Convergence of self-consistent mixing and charge sloshing

Problem. Find the condition under which linear mixing of the Kohn-Sham density converges, and the best rate it can reach. Determine how that rate depends on the size of the cell in a metal and in an insulator, and what the Kerker factor changes. Evaluate the results for a model metal close to a ferromagnetic instability.

1. Premises and conventions

(a) A fixed number of electrons occupies a periodic rectangular cell whose longest edge is L. The two spin directions share one chemical potential μ. The symbol n stands for the pair (n↑, n↓), and ⟨u, w⟩ is the integral of uw over the cell, summed over spin. Potentials are potential energies of an electron, m is the mass in the kinetic operator, and e² is the squared elementary charge divided by 4πε₀.

(b) Densities and potentials are expanded in plane waves up to a fixed cutoff, so operators acting on them are finite matrices. The orbitals are not truncated. The q = 0 component of the total density is fixed and is left out, together with a constant potential common to both spins. The smallest wave number of a charge variation is then q_min = 2π/L. The q = 0 component of the spin density is kept.

(c) The spin orbitals φ_i, with energies E_i, solve the Kohn-Sham equations in the local potential v = v_ext + δE_Hxc/δn. The Hartree and exchange-correlation energy E_Hxc is a smooth functional, so its second derivative, the kernel K, is symmetric. The occupations f_i follow the Fermi-Dirac function f(E) at a temperature T > 0. The models of Sections 5 to 8 are taken in the limit T → 0.

(d) An input density fixes v, and the orbitals of v give an output density F[n]. A self-consistent density n* = F[n*] exists, and the iteration is treated to first order in the deviation from it. "Converges" means that this linearised iteration sends every initial error to zero.

Linear mixing with a parameter a > 0 is the rule

n_(k+1) = n_k + a(F[n_k] − n_k).   (1)

2. Propagation of the error

Let d_k = n_k − n* be the error of the k-th input. By (c) it changes the potential by δv = K d_k. Define the Kohn-Sham response χ₀ by δn = χ₀ δv, at fixed electron number. The chain rule gives

F[n_k] = n* + χ₀K d_k.

Insert this in (1) and subtract n* from both sides:

d_(k+1) = (1 − aε) d_k,   ε = 1 − χ₀K.   (2)

Each step thus multiplies the error by 1 − a(1 − χ₀K). We call ε the dielectric matrix. The residual, which is the difference between output and input, is F[n_k] − n_k = −ε d_k.

3. The eigenvalues of ε

First-order perturbation theory for the occupied orbitals and their occupations gives

δn(r) = Σ_ij w_ij (δv_ij − δμ δ_ij) φ_i(r) φ_j*(r).   (3)

Here δv_ij is the matrix element of δv, δ_ij is the Kronecker symbol, and w_ij = (f_i − f_j)/(E_i − E_j), to be read as f′(E_i) when the energies coincide. The shift δμ keeps the electron number fixed. Since δn integrates to zero, δv may be replaced by δv − δμ in the product ⟨δv, δn⟩, and therefore

⟨δv, χ₀ δv⟩ = Σ_ij w_ij |δv_ij − δμ δ_ij|².   (4)

The same step with two different potentials shows that χ₀ is symmetric, because w_ij = w_ji. The function f decreases strictly, so every w_ij is negative. The sum (4) therefore vanishes only if δv is the constant δμ, which (b) excludes. Hence P = −χ₀ is positive definite and has a symmetric positive definite square root Q.

With ε = 1 + PK and P = Q²,

Q⁻¹εQ = 1 + QKQ = Q(P⁻¹ + K)Q.   (5)

The right side is symmetric. So ε has real eigenvalues λ_j and a complete set of eigenvectors, which are orthogonal in the product ⟨u, P⁻¹w⟩. Errors are measured in the norm belonging to this product.

The signs of the λ_j follow from the free energy

A[n] = A_s[n] + ⟨v_ext, n⟩ + E_Hxc[n],

where A_s is the kinetic and entropic part for non-interacting electrons. Its Euler equation is δA_s/δn = μ − v, with v the potential that produces n. Differentiating once more gives δ²A_s/δn² = −χ₀⁻¹ = P⁻¹. The Hessian of A is therefore P⁻¹ + K. By (5) and Sylvester's law of inertia, ε has as many positive, zero and negative eigenvalues as this Hessian. In particular, all λ_j are positive if and only if n* is a minimum of A with a positive definite Hessian.

4. Convergence criterion and best rate

Expand the error in the eigenvectors of ε. By (2), the coefficient of eigenvector j after k steps is

c_j(k) = (1 − aλ_j)^k c_j(0).   (6)

All coefficients tend to zero for every start if and only if |1 − aλ_j| < 1 for every j, that is, 0 < aλ_j < 2. Linear mixing therefore converges if and only if

λ_min > 0 and 0 < a < 2/λ_max.   (7)

The first condition concerns the solution: if λ_min ≤ 0, no positive a helps. The second restricts the step.

When λ_min > 0, the worst-case reduction factor per step is

r(a) = max_j |1 − aλ_j| = max(1 − aλ_min, aλ_max − 1).

The first entry falls with a and the second rises, so r is smallest where they are equal. With the condition number κ = λ_max/λ_min this gives

a_opt = 2/(λ_max + λ_min),   r_opt = (κ − 1)/(κ + 1).   (8)

To reduce every error by a factor η < 1 one needs r^k ≤ η. The number of steps is

N = ln(1/η)/ln(1/r), rounded up.   (9)

Since ln(1/r_opt) = 2 artanh(1/κ), which tends to 2/κ for large κ, the best count grows as N ≈ (κ/2) ln(1/η). A large λ_max and a small λ_min both slow the iteration, through their ratio.

5. The metal

Take an electron gas with the parabolic band E_k = ħ²k²/2m and Fermi wave number k_F, on a uniform positive background. The Bloch wave vectors form a continuum, while density variations have the period of the cell. The solution n* is uniform and unpolarised. Write the variations as δρ = δn↑ + δn↓ for the charge channel and δM = δn↑ − δn↓ for the spin channel. The model keeps the Hartree energy and takes the second-order change of the exchange-correlation energy to be −(I/2)∫δM² d³r, with a constant I > 0.

Response. By translation invariance P is diagonal in q. In (3), each pair of an occupied and an empty state occurs twice, and the spin sum gives another factor 2. For both spins together, as a principal value,

P(q) = 4 ∫_(k<k_F) d³k/(2π)³ × 1/(E_(k+q) − E_k).

The angular integration gives

P(q) = [m/(π²ħ²q)] ∫₀^(k_F) k ln|(q + 2k)/(q − 2k)| dk.

Put x = q/(2k_F) and u = k/k_F. An antiderivative of u ln|(x + u)/(x − u)| with respect to u is ½(u² − x²) ln|(x + u)/(x − u)| + xu. The result is the Lindhard function,

P(q) = g ℓ(x),   ℓ(x) = 1/2 + [(1 − x²)/(4x)] ln|(1 + x)/(1 − x)|,   (10)

where g = mk_F/(π²ħ²) is the density of states per volume at the Fermi level, for both spins. For the uniform spin variation, the diagonal terms of (3) give P = g, which agrees with the limit ℓ(0) = 1.

Expanding the logarithm, with sums over j = 1, 2, …, gives

ℓ = 1 − Σ x^(2j)/(4j² − 1) for x ≤ 1,
ℓ = Σ x^(−2j)/(4j² − 1) for x ≥ 1.   (11)

So ℓ decreases monotonically from 1 to 0. The telescoping sum Σ 1/(4j² − 1) = 1/2 then yields the bounds

x²/3 ≤ 1 − ℓ ≤ x²/2 for x ≤ 1,
0 < ℓ ≤ 1/(2x²) for x ≥ 1.   (12)

Eigenvalues. An input error (δρ, δM) of wave number q changes the two potentials by

δv↑ = (4πe²/q²) δρ − I δM,   δv↓ = (4πe²/q²) δρ + I δM.

Each spin density responds with −gℓ/2 times its own potential. The sum and the difference of the two responses are

δρ_out = −(4πe²gℓ/q²) δρ,   δM_out = Igℓ δM.

The channels decouple. Define the Thomas-Fermi wave number by k_TF² = 4πe²g, the ratio b = k_TF²/(4k_F²), and the Stoner product S = Ig. The eigenvalues of ε are

λ_c(q) = 1 + k_TF² ℓ/q² = 1 + bℓ/x²,   λ_s(q) = 1 − Sℓ.   (13)

The charge eigenvalue exceeds 1 and decreases with q. The spin eigenvalue lies below 1 and increases with q. Hence λ_max = λ_c(q_min) and λ_min = λ_s(0) = 1 − S. By (7), convergence to the unpolarised solution requires S < 1, which is the Stoner condition for its stability. We take S < 1 from here on.

Inserting ℓ = 1 − x²/3 + O(x⁴) from (11),

λ_max = 1 + k_TF²/q_min² − b/3 + O(L⁻²).   (14)

In the Thomas-Fermi approximation, ℓ = 1, this is λ_max = 1 + k_TF²/q_min². In either form the leading term is (k_TF L/2π)². For large L, therefore,

2/λ_max ≈ 8π²/(k_TF L)²,   κ ≈ (k_TF L)²/[4π²(1 − S)].   (15)

The admissible step shrinks as L⁻², and by (9) the number of steps grows as L².

Charge sloshing. A long-wavelength excess of electrons in one half of the cell raises the potential there. The output error is the input error times −k_TF²ℓ/q², so for small q it is a larger excess in the other half. If a > 2/λ_max, the multiplier 1 − aλ_max is below −1, and the excess changes sides at every step with growing amplitude. This oscillation is charge sloshing.

6. The insulator

Take an unpolarised insulator, not necessarily uniform, and consider its charge channel with the Hartree kernel K = 4πe²/q². Let the Kohn-Sham gap be at least E_g > 0 and the total electron density ρ(r) at most ρ_max, with both bounds independent of L.

At T → 0 the terms of (4) that survive join an occupied orbital i to an empty orbital j. For any potential variation v,

⟨v, Pv⟩ = 2 Σ_ij |v_ji|²/(E_j − E_i) ≤ (2/E_g²) Σ_ij (E_j − E_i)|v_ji|²,

because E_j − E_i ≥ E_g. In the last sum j may be extended over all orbitals, since the terms with two occupied orbitals cancel in pairs. For the Kohn-Sham Hamiltonian H with its local potential, [v, [H, v]] = (ħ²/m)|∇v|². The expectation value of this identity in φ_i is the sum rule

Σ_j (E_j − E_i)|v_ji|² = (ħ²/2m) ∫ |φ_i|² |∇v|² d³r.

Summing over the occupied orbitals and using ρ(r) ≤ ρ_max,

⟨v, Pv⟩ ≤ [ħ²ρ_max/(mE_g²)] ∫ |∇v|² d³r.   (16)

The Hartree kernel is positive definite, so ε is similar to the symmetric matrix B = 1 + K^(1/2) P K^(1/2), and Section 4 applies. For a vector w put v = K^(1/2) w. Then

⟨w, w⟩ = ⟨v, K⁻¹v⟩ = ∫ |∇v|² d³r/(4πe²).

The Rayleigh quotient of B is 1 + ⟨v, Pv⟩/⟨v, K⁻¹v⟩. The gradient integral cancels against that in (16), and every eigenvalue obeys

1 ≤ λ ≤ Λ,   Λ = 1 + 4πe²ħ²ρ_max/(mE_g²).   (17)

The bound does not contain L. In the insulator λ_max saturates, κ ≤ Λ, and any a < 2/Λ converges in a cell of any size. The difference from the metal lies in the small-q response: by (16) it vanishes at least as fast as q² and cancels the Coulomb factor 1/q², whereas in the metal it tends to g.

7. Preconditioning

Replace (1) by

n_(k+1) = n_k + aG(F[n_k] − n_k),

with G diagonal in q and positive. Since G is invertible, the fixed points are unchanged. The steps of Section 2 now give the multiplier 1 − aGε. Provided Gε is similar to a symmetric matrix, (7) to (9) hold with its eigenvalues ν in place of λ, errors being measured in a norm in which its eigenvectors are orthogonal. In the metal this condition is met because G and ε are both diagonal in q and in the two channels.

Charge channel of the metal. The Kerker factor is

G_c(q) = q²/(q² + k_TF²) = x²/(x² + b).

Multiplying it by λ_c from (13),

ν_c = (x² + bℓ)/(x² + b) = 1 − b(1 − ℓ)/(x² + b).   (18)

For ℓ = 1 this equals 1 at every q. For the full Lindhard function, (12) gives 1 − ℓ ≤ min(1, x²). The subtracted term is thus at most bx²/(x² + b) for x ≤ 1 and at most b/(x² + b) for x ≥ 1. Neither exceeds b/(1 + b) in its range, so

1/(1 + b) ≤ ν_c ≤ 1.   (19)

These bounds do not contain L: the Kerker factor removes the growth as L².

Charge channel of the insulator. Here G commutes with the Hartree kernel, so Gε is similar to the symmetric matrix G^(1/2) B G^(1/2), whose Rayleigh quotient for a plane wave lies between G(q) and ΛG(q) by (17). With a Kerker factor of fixed screening wave number, the smallest eigenvalue is at most ΛG(q_min), which falls as L⁻². The largest is at least the value of G at any retained q. Applied to an insulator, the factor therefore makes κ grow at least as L².

Spin channel of the metal. With G = 1 in this channel, the eigenvalues remain between 1 − S and 1. If 1 − S ≤ 1/(1 + b), this interval also contains every ν_c. Using its end points in (8) gives

a = 2/(2 − S),   r = S/(2 − S).   (20)

The uniform spin mode attains this r. The rate is independent of L, but r tends to 1 as S → 1.

To remove this second slowdown, the long-wavelength spin residual must be amplified. Put h = x²/(3 + x²) and choose

G_s(q) = 1/[4(1 − S + Sh)],
ν_s = [1 − S + S(1 − ℓ)]/[4(1 − S + Sh)].   (21)

For x ≤ 1, (12) gives 1 − ℓ ≥ x²/3 ≥ h. For x ≥ 1 it gives ℓ ≤ 1/(2x²) ≤ 3/(3 + x²) = 1 − h. In both ranges 1 − ℓ ≤ min(1, x²) ≤ 4h. Thus h ≤ 1 − ℓ ≤ 4h, and 1/4 ≤ ν_s ≤ 1. If b ≤ 3, the interval from 1/4 to 1 also contains every ν_c, and (8) gives

a = 8/5,   r = 3/5,   (22)

for every L and every S < 1.

8. Numerical illustration

Consider a model contact metal close to its ferromagnetic instability, described by the gas of Section 5. Its assumed parameters are k_F = 10 nm⁻¹, a band mass of 2 electron masses, and S = 0.95. All results below belong to this model. The error is to be reduced by the factor η = 1 × 10⁻⁶.

The definitions of Section 5 give

g = 26.6 eV⁻¹ nm⁻³,   I = S/g = 0.0357 eV nm³,
k_TF = 21.9 nm⁻¹,   b = 1.20.

The smallest eigenvalue is λ_min = 1 − S = 0.050. It is positive, so the unpolarised solution is stable and a convergent a exists. Because the residual is −εd, the error in the uniform magnetisation is 20 times as large as its residual.

Plain linear mixing. The table uses λ_max = λ_c(2π/L) from (13), the limit (7), and the count (9) at a_opt.

L (nm) | λ_max | 2/λ_max | κ | N
4 | 196 | 0.0102 | 3910 | 27027
8 | 781 | 0.00256 | 1.56 × 10⁴ | 1.08 × 10⁵
16 | 3120 | 6.41 × 10⁻⁴ | 6.24 × 10⁴ | 4.31 × 10⁵

Each doubling of L multiplies N by four to within one percent, in agreement with (15). A fixed choice a = 0.1 meets the limit aλ_max = 2 at L = 1.26 nm. In the cell of 16 nm it multiplies the longest charge wave by −311 at each step, so the charge sloshes.

Kerker factor in the charge channel. By (19) the charge eigenvalues lie between 0.454 and 1. The lower bound exceeds 1 − S, so (20) applies, with a = 1.90 and r = 0.905. Then N = 139 for all three cells. This count is set by the small spin eigenvalue, on which the Kerker factor does not act.

Both channels preconditioned. Since b < 3, (22) applies. With a = 8/5 and r = 3/5, the count falls to N = 28 for all three cells.

Compared with the two preconditioned schemes, plain mixing needs far more steps, and the gap widens as the cell grows. The figure shows the count (9) against L on logarithmic axes, for b = 1.20, S = 0.95 and η = 1 × 10⁻⁶. At a_opt the plain count rises as L², whereas it stays at 139 for every L with the Kerker factor and at 28 when the spin channel is preconditioned as well.

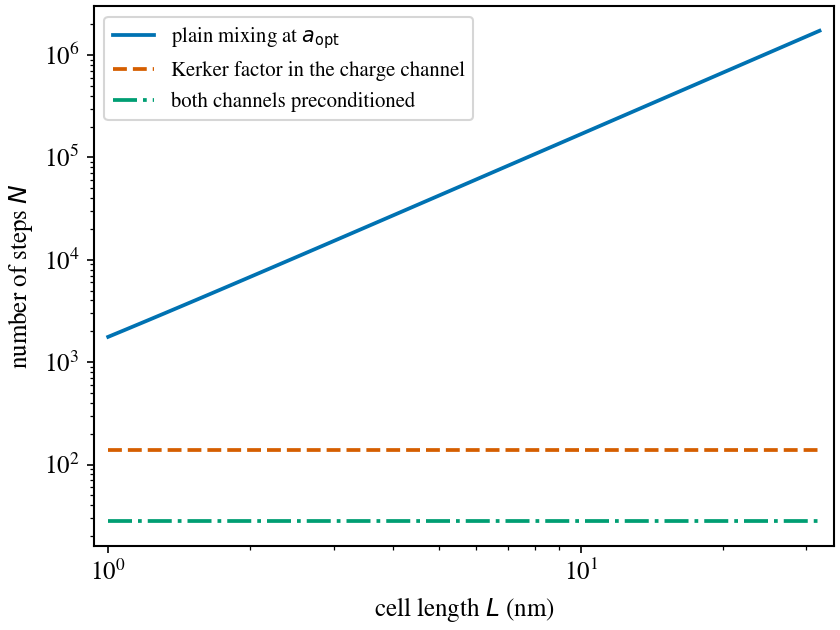

